# More boron into a TiB₂ deposition mixture

**Student:** I have a closed Ti–B–H–Cl mixture that deposits TiB₂ with some pure boron beside it. I add boron. More TiB₂ could form, and that might use up the pure boron. Why shouldn't the solid boron retreat?

**Lecturer:** Let us pose it as a question of response. Temperature, pressure and the total amounts of Ti, H and Cl are fixed, and the volume adjusts. The total amount of boron, $b$, is changed in several steps. What happens to the chemical potential of boron, $\mu_B$, and to the amount of solid boron?

**Student:** How do I add boron and nothing else?

**Lecturer:** Supply it as B₂H₆ and leave out three H₂ for each B₂H₆. The hydrogen total is then unchanged, and two boron atoms have been added.

## The sign, by reasoning

**Lecturer:** Take an ideal gas of TiCl₄, BCl₃, H₂ and HCl, with the pure solids TiB₂ and B. These are all the phases we admit. Let $n_k$ be the gas amounts, $N$ their sum, and $G$ the Gibbs energy of the mixture. The solids contribute to $G$ linearly. If the amounts change in a direction $v_k$ with $v=\sum_k v_k$, the second derivative of $G$ comes from the gas:

$$\frac{d^2G}{d\epsilon^2}=RT\left(\sum_k\frac{v_k^2}{n_k}-\frac{v^2}{N}\right)=RT\sum_k n_k\left(\frac{v_k}{n_k}-\frac{v}{N}\right)^2\ge 0 .$$

So $G$ is convex in the amounts of the species.

**Student:** But I vary an element, not a species.

**Lecturer:** Let $V(b)$ be the minimum of $G$ at boron total $b$. Take the equilibrium states at $b_1$ and $b_2$, and mix a fraction $1-\lambda$ of the first set of amounts with a fraction $\lambda$ of the second. The mixed amounts satisfy the element balances at $(1-\lambda)b_1+\lambda b_2$. The minimum there can't exceed the $G$ of this trial state, hence

$$V\big((1-\lambda)b_1+\lambda b_2\big)\le(1-\lambda)V(b_1)+\lambda V(b_2).$$

$V$ is convex, so its slope cannot fall as $b$ rises.

**Student:** And the slope is the chemical potential? A phase may appear just there, and $V$ may have a kink.

**Lecturer:** All four gas species are present, and that removes the kink. A little boron can be taken up by the gas alone: one BCl₃ and $\tfrac32$ H₂ more, three HCl less. This changes no other element total, and $G$ along this path is a smooth curve with slope

$$\mu_B=\mu_{\mathrm{BCl_3}}+\tfrac32\mu_{\mathrm{H_2}}-3\mu_{\mathrm{HCl}} .$$

$V$ lies on or below that curve and touches it at the equilibrium state. A convex function that does so has the slope of the curve at the point of contact. Thus $dV/db=\mu_B$, and $\mu_B$ cannot fall when boron is added.

**Student:** That concerns $\mu_B$. I asked about the solid.

**Lecturer:** Let $g_B$ be the molar Gibbs energy of pure solid boron. Added boron $\epsilon$ can be put down as solid, so $V(b+\epsilon)\le V(b)+\epsilon g_B$, which gives $\mu_B\le g_B$. Call boron saturated when $\mu_B=g_B$. From there on $\mu_B$ may neither fall nor exceed $g_B$. It stays at $g_B$, and boron stays saturated.

## The size, by reasoning

**Student:** Saturated, yes. The pile of boron could still shrink.

**Lecturer:** Let saturation begin at $b^*$, and add $\delta\ge0$ beyond it. The slope is constant, so

$$V(b^*+\delta)=V(b^*)+\delta\,g_B .$$

The old equilibrium state plus $\delta$ of solid boron has exactly this Gibbs energy. It is therefore an equilibrium state. My prediction is one mole of solid boron for each mole added, with the gas and the TiB₂ unchanged.

**Student:** "An" equilibrium state. Is there another with less boron?

**Lecturer:** We need a reference state to exclude that. At $b^*$, let the gas amounts be $n_k^0$, with sum $N^0$ and mole fractions $x_k^0$. TiB₂ is present, and boron is saturated with no solid boron yet. From $G$ subtract each element's total amount times its chemical potential in this reference state. For given totals that is a constant, so the minimum stays in place. Both solids now contribute zero, and after division by $RT$ what remains is

$$\Phi=\sum_k n_k\ln\frac{x_k}{x_k^0}\ge0 .$$

This is Gibbs' inequality, with equality when all mole fractions equal the reference values and not otherwise. For $\delta\ge0$ the predicted state reaches zero, so every equilibrium state has the reference mole fractions. Hydrogen resides in the gas alone, so its total fixes the size of the gas. The Ti balance then fixes TiB₂, and the boron balance leaves $\delta$ as solid boron. There is no second state.

## The calculation

**Student:** I want numbers, including the side where boron is short.

**Lecturer:** Then we need a model. I assume a reference gas with 10 mmol H₂, 1 mmol HCl, 0.1 mmol TiCl₄ and 0.2 mmol BCl₃, in equilibrium with an assumed 0.3 mmol of TiB₂. This choice takes the place of equilibrium constants. The temperature is 1300 K.

Let $w$ be the boron missing relative to $b^*$, and $z$ the TiB₂ missing relative to the reference state. With no solid boron, the element balances give

$$\begin{aligned}
n_{\mathrm{TiCl_4}}&=n^0_{\mathrm{TiCl_4}}+z, & n_{\mathrm{BCl_3}}&=n^0_{\mathrm{BCl_3}}-w+2z,\\
n_{\mathrm{HCl}}&=n^0_{\mathrm{HCl}}+3w-10z, & n_{\mathrm{H_2}}&=n^0_{\mathrm{H_2}}-\tfrac12(3w-10z).
\end{aligned}$$

**Student:** One unknown, $z$. What fixes it?

**Lecturer:** TiB₂ is still present, so the reaction

$$\mathrm{TiCl_4+2\,BCl_3+5\,H_2\rightleftharpoons TiB_2(s)+10\,HCl}$$

is in equilibrium. Write $r_k=n_k/n_k^0$ and $r_N=N/N^0$. At fixed $T$ and $P$ the equilibrium constant cancels against the reference state:

$$r_{\mathrm{TiCl_4}}\,r_{\mathrm{BCl_3}}^2\,r_{\mathrm{H_2}}^5\,r_N^2\,r_{\mathrm{HCl}}^{-10}=1 .$$

With $z$ from this equation, the boron activity relative to the pure solid is

$$a_B=\exp\frac{\mu_B-g_B}{RT}=r_{\mathrm{BCl_3}}\,r_{\mathrm{H_2}}^{3/2}\,r_N^{1/2}\,r_{\mathrm{HCl}}^{-3}.$$

A value below one confirms that leaving out solid boron was right. Since $G$ is convex, these equilibrium conditions suffice for the minimum.

**Student:** So before you solve it, you predict that $a_B$ climbs to one and stops, and that solid boron then grows at unit rate.

**Lecturer:** Yes. Here is the result. The first column is the boron total minus $b^*$.

| Boron relative to $b^*$ (mmol) | $a_B$ | $\mu_B-g_B$ (kJ/mol) | BCl₃ (mmol) | TiB₂ (mmol) | Solid B (mmol) |
|---:|---:|---:|---:|---:|---:|
| −0.4 | 0.497 | −7.56 | 0.0655 | 0.167 | 0 |
| −0.2 | 0.721 | −3.54 | 0.128 | 0.236 | 0 |
| −0.1 | 0.849 | −1.77 | 0.163 | 0.269 | 0 |
| 0 | 1 | 0 | 0.2 | 0.3 | 0 |
| +0.2 | 1 | 0 | 0.2 | 0.3 | 0.2 |
| +0.4 | 1 | 0 | 0.2 | 0.3 | 0.4 |

**Student:** In the first rows the boron doesn't all go into the film.

**Lecturer:** Go from the first row to saturation. Of the 0.4 mmol of boron added, 0.266 mmol enters TiB₂ and 0.134 mmol enters BCl₃. Beyond saturation both shares are zero, and the whole addition becomes solid boron.

This passage from shared uptake to solid boron alone appears when the amounts of TiB₂, BCl₃ and solid boron are plotted against the boron total relative to $b^*$. Temperature and pressure are fixed, as are the totals of 0.400 mmol Ti, 21 mmol H and 2 mmol Cl. Up to $b^*$ the TiB₂ and BCl₃ curves rise and solid boron is absent; beyond it both are level, and solid boron grows by one mole for each mole added.

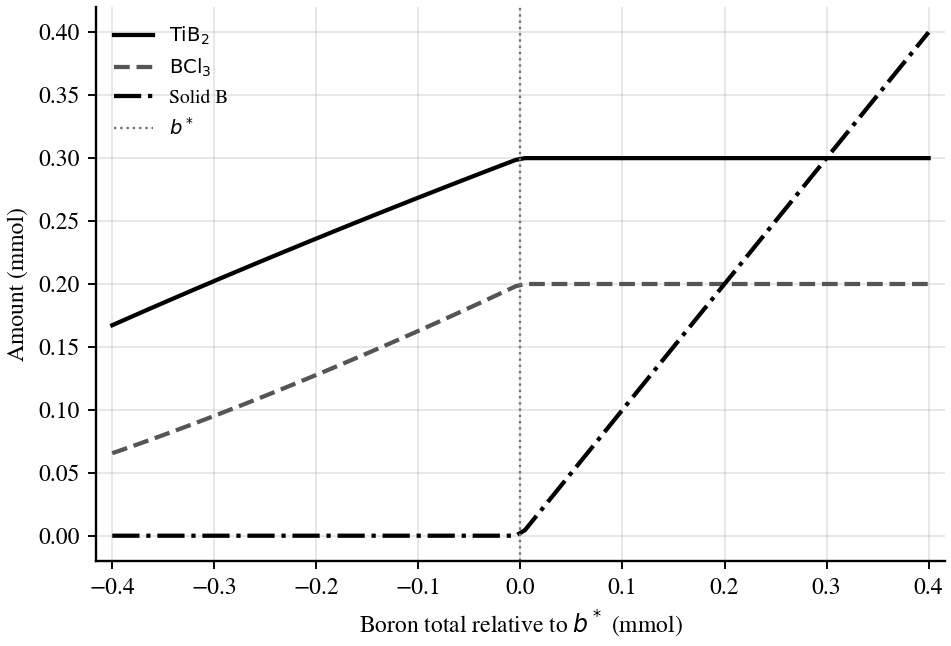

**Student:** What does that mean for the film thickness?

**Lecturer:** Spread the TiB₂ evenly and without pores over 700 cm², and measure it at 293 K. The AlB₂-type cell holds one formula unit and has the volume $\tfrac{\sqrt3}{2}a^2c$. With the compiled values $a$ = 3.029 Å and $c$ = 3.229 Å (Munro 2000), the reference amount makes a layer of 66.2 nm. In the first row the layer is thinner by 29.3 nm. In the last two rows the TiB₂ contributes the same thickness as at saturation.

## Where the premise matters

**Student:** My boron comes as BCl₃. Does the proof still hold?

**Lecturer:** For a different quantity. Each BCl₃ brings three Cl, so the chlorine total changes as well. The same convexity argument along this feed shows that $\mu_B+3\mu_{\mathrm{Cl}}=\mu_{\mathrm{BCl_3}}$ cannot fall. By itself that doesn't fix the sign of the change in $\mu_B$.

**Student:** Then show me a case where I add boron and the solid boron does vanish.

**Lecturer:** Add titanium too. Start from the row with 0.2 mmol of solid boron. Add 0.1 mmol of boron and 0.2 mmol of titanium, with the H and Cl totals held.

Compare the new totals with the reference state. They exceed it by 0.2 mmol of Ti and 0.300 mmol of B. Making TiB₂ from all the extra titanium would take 0.400 mmol of boron, so 0.1 mmol is missing. Apart from 0.2 mmol of additional TiB₂, this is the third row of the table. TiB₂ is saturated there, and more of it leaves the gas in equilibrium.

**Student:** So the activity drops from 1 to 0.849, and the solid boron is gone, although I fed boron.

**Lecturer:** Yes, because a second total was changed. TiB₂ ends at 0.469 mmol, and it has taken up the pure boron, just as you suspected at the start.

**Student:** And with titanium fixed, that can't happen?

**Lecturer:** It can't. At fixed $T$, $P$ and totals of Ti, H and Cl, added boron cannot lower $\mu_B$. Once pure boron is saturated, each further mole of boron adds one mole of solid boron.